# Spillover from a circular island: H from Pd onto Cu(111)

A flat, circular Pd island of radius $R$ lies on a Cu(111) terrace. Hydrogen atoms leave the island across its edge, wander over the copper and are consumed there. How many atoms per second does one island deliver?

The model rests on these premises:

- $c(r)$ is the number of H atoms per area of copper at distance $r$ from the island's centre. It is steady in time.
- Diffusion on the terrace is isotropic with constant coefficient $D$.
- Consumption is first order: $kc$ atoms per area and time, with $k$ constant because the reaction partner is held at fixed coverage. The copper has no other source or sink of H.
- The island resupplies its edge fast enough to hold $c(R)=c_0$, with the same $c_0$ for every $R$.
- The island is isolated on an unbounded terrace, so $c\to 0$ far away.

Cover the text below each **Predict** line until you have an answer.

## Problem 1: The balance on a ring

Find the equation for $c(r)$ and the length that it contains.

**Solution.** Let $J(r)$ be the net number of atoms per second crossing the circle of radius $r$ outwards. Fick's law gives

$$J(r)=-2\pi r D\,\frac{dc}{dr}.$$

**Predict:** does $J$ stay constant, grow or fall as $r$ increases?

It falls, because the ring between $r$ and $r+dr$ consumes $kc\,2\pi r\,dr$ atoms per second:

$$-\frac{dJ}{dr}=2\pi r\,kc .$$

Inserting $J$ and dividing by $2\pi r$,

$$\frac{D}{r}\frac{d}{dr}\left(r\frac{dc}{dr}\right)=kc .$$

Dividing by $k$ leaves the single combination $D/k$, which is a length squared. Define

$$L=\sqrt{D/k},\qquad x=\frac{r}{L}.$$

The balance becomes

$$\frac{d^2c}{dx^2}+\frac1x\frac{dc}{dx}=c .$$

## Problem 2: The concentration profile

Solve the balance with $c(R)=c_0$ and $c\to0$ at large $r$.

**Solution.** This is the modified Bessel equation of order zero. Its general solution is $A\,I_0(x)+B\,K_0(x)$.

**Predict:** which of the two constants must vanish?

$I_0$ grows without bound and $K_0$ decays to zero, so $A=0$. The edge condition fixes $B=c_0/K_0(R/L)$:

$$c(r)=c_0\,\frac{K_0(r/L)}{K_0(R/L)},\qquad r\ge R .$$

## Problem 3: The rate per island

Find the spillover rate $J(R)$, and confirm it by a second route.

**Solution.** Since $K_0'(x)=-K_1(x)$, the slope at the edge is $-c_0K_1(R/L)/[L\,K_0(R/L)]$. Fick's law then gives

$$J(R)=\frac{2\pi R D c_0}{L}\,\frac{K_1(R/L)}{K_0(R/L)} .$$

**Predict:** which integral over the copper must have the same value?

In the steady state, the net flow across the edge equals the total consumption outside it. This consumption is

$$\int_R^\infty kc\,2\pi r\,dr=\frac{2\pi kL^2c_0}{K_0(R/L)}\int_{R/L}^\infty xK_0(x)\,dx .$$

From $\frac{d}{dx}[xK_1(x)]=-xK_0(x)$, the last integral is $(R/L)K_1(R/L)$. With $kL^2=D$ the first result returns.

Starting the same integral at a larger radius $b$ and dividing by $J(R)$ gives the fraction of the total consumption that takes place beyond $b$:

$$F(b)=\frac{b\,K_1(b/L)}{R\,K_1(R/L)} .$$

## Problem 4: Large and small islands

Simplify $J(R)$ for $R\gg L$ and for $R\ll L$.

**Solution, large islands.** **Predict:** which term of the balance in $x$ drops out when $x$ is large everywhere on the copper?

The term with $1/x$ drops out. What remains, $c''=c$, has the decaying solution $c_0e^{-(r-R)/L}$, whose edge flux is $Dc_0/L$ per length of edge. The Bessel functions confirm this and supply the next term. For large $x$,

$$K_n(x)\simeq\sqrt{\frac{\pi}{2x}}\;e^{-x}\left[1+\frac{4n^2-1}{8x}\right],$$

so $K_1/K_0\simeq 1+1/(2x)$ and

$$J(R)\simeq\frac{2\pi R D c_0}{L}\left(1+\frac{L}{2R}\right).$$

The leading term is proportional to the perimeter. It can also be written $2\pi R c_0\sqrt{Dk}$.

**Solution, small islands.** For small $x$, $xK_1(x)\to1$ and $K_0(x)\simeq\ln(2/x)-\gamma$, where $\gamma$ is Euler's constant. Hence

$$J(R)\simeq\frac{2\pi D c_0}{\ln(2L/R)-\gamma} .$$

**Predict:** what happens to the constant $\ln2-\gamma$ as $R/L\to0$?

The logarithm $\ln(L/R)$ grows without bound while the constant stays fixed. The leading form is therefore $2\pi Dc_0/\ln(L/R)$. Keeping the constant amounts to replacing $L$ in that logarithm by $2e^{-\gamma}L$, which is 1.12 $L$.

## Problem 5: The rate per mass of metal

How does $J/m$, with $m$ the mass of one island, depend on the diameter $d=2R$?

**Solution.** **Predict:** is the rate for $R\gg L$ enough to fix the exponent?

It is not, because the mass also depends on $d$, and the island's shape decides how. Take a constant metal density and consider two cases:

- **Fixed shape:** all dimensions scale together, so $m\propto d^3$.
- **Fixed height:** a flat island has $m\propto d^2$.

Dividing the leading rates of Problem 4 by these masses gives:

| Island | $R\gg L$ | $R\ll L$ |
|---|---|---|
| Fixed shape | $J/m\propto d^{-2}$ | $J/m\propto d^{-3}/\ln(L/R)$ |
| Fixed height | $J/m\propto d^{-1}$ | $J/m\propto d^{-2}/\ln(L/R)$ |

## Problem 6: Pd islands on a Cu(111) terrace

Consider flat Pd islands of equal height with radii of 1 nm, 10 nm and 100 nm. The model parameters are assumed: $D$ = 10000 nm²/s, $k$ = 100 s⁻¹ and $c_0$ = 0.1 nm⁻². Find:

1. the rate per island,
2. the part of the terrace that a small island uses,
3. the gain from dividing one large island into small ones.

**Solution, part 1.** The diffusion length is $L=\sqrt{D/k}$ = 10.0 nm.

**Predict:** between the smallest and the largest island the perimeter grows by a factor of 100. Does the rate grow by more or by less?

The formula of Problem 3 gives the third column. The fourth is the perimeter law $2\pi RDc_0/L$.

| $R$ (nm) | $R/L$ | $J(R)$ (s⁻¹) | Perimeter law (s⁻¹) |
|---|---|---|---|
| 1 | 0.100 | 2550 | 628 |
| 10 | 1.00 | 8980 | 6280 |
| 100 | 10.0 | 6.59 × 10⁴ | 6.28 × 10⁴ |

The rate grows by less, by a factor of 25.8. Around a small island the atoms spread into a widening area, which steepens the profile at the edge and raises the flux per length of edge.

The full rate lies well above the perimeter law for small islands, and the two curves draw together as $R$ grows beyond $L$. Both are plotted against the island radius on logarithmic axes, with $D$ = 10000 nm²/s, $k$ = 100 s⁻¹ and $c_0$ = 0.1 nm⁻² held fixed.

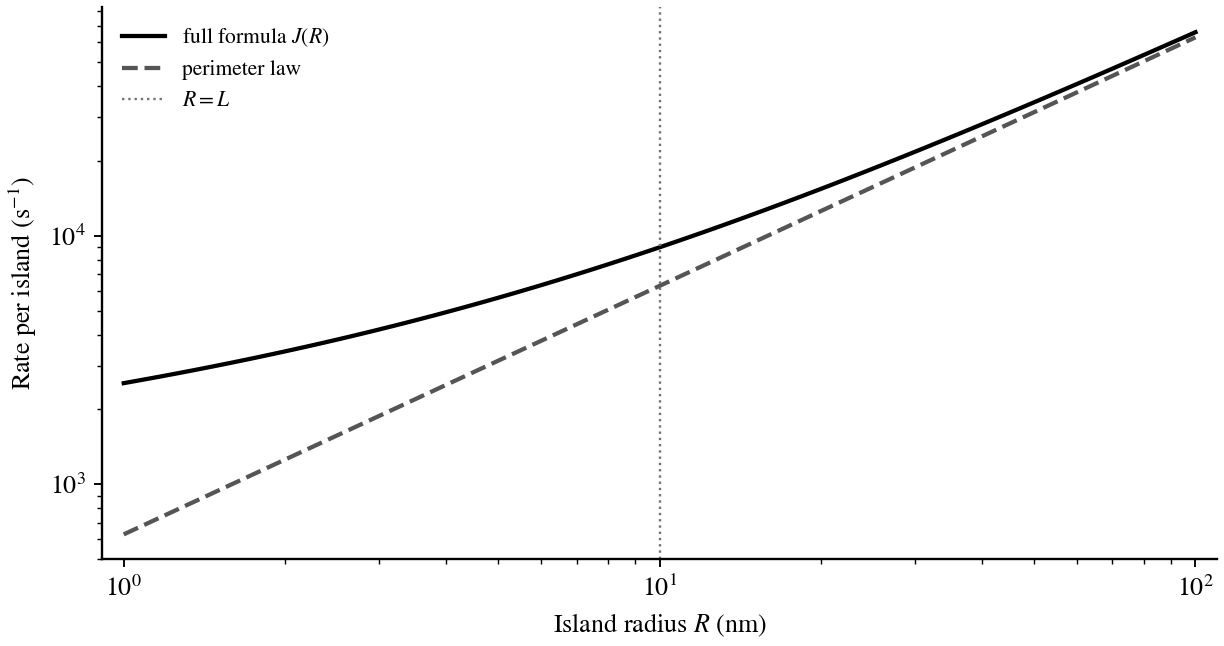

For the smallest island, the small-island form with its constant gives 2600 s⁻¹, and the leading form $2\pi Dc_0/\ln(L/R)$ gives 2730 s⁻¹. Both lie above $J(R)$, and the constant brings the estimate closer.

**Solution, part 2.** Draw a circle of radius $b$ = 50 nm around the centre of the smallest island. The fraction of the total consumption that takes place beyond this circle is $F(b)$ = 2.05 %. The remaining 97.9 % takes place inside it.

**Solution, part 3.** Divide one island of radius $R_3$ = 100 nm into islands of radius $R_1$ = 1 nm at the same height. Conservation of metal gives $(R_3/R_1)^2$ = 10000 small islands. Place them far enough apart for each to count as isolated.

**Predict:** the perimeter law promises a gain of $R_3/R_1$ = 100 in the total rate. Is the gain of the full formula larger or smaller?

The gain is

$$\frac{R_3^2\,J(R_1)}{R_1^2\,J(R_3)}=\frac{R_3}{R_1}\;\frac{K_1(R_1/L)/K_0(R_1/L)}{K_1(R_3/L)/K_0(R_3/L)},$$

which equals 387. It is larger, because dividing the metal does two things: it lengthens the total edge by $R_3/R_1$, and it raises the flux per length of edge by a further factor of 3.87. These numbers belong to the model with its assumed $D$, $k$ and $c_0$. The gain itself depends on $D$ and $k$ through $L$ alone, and $c_0$ cancels from it.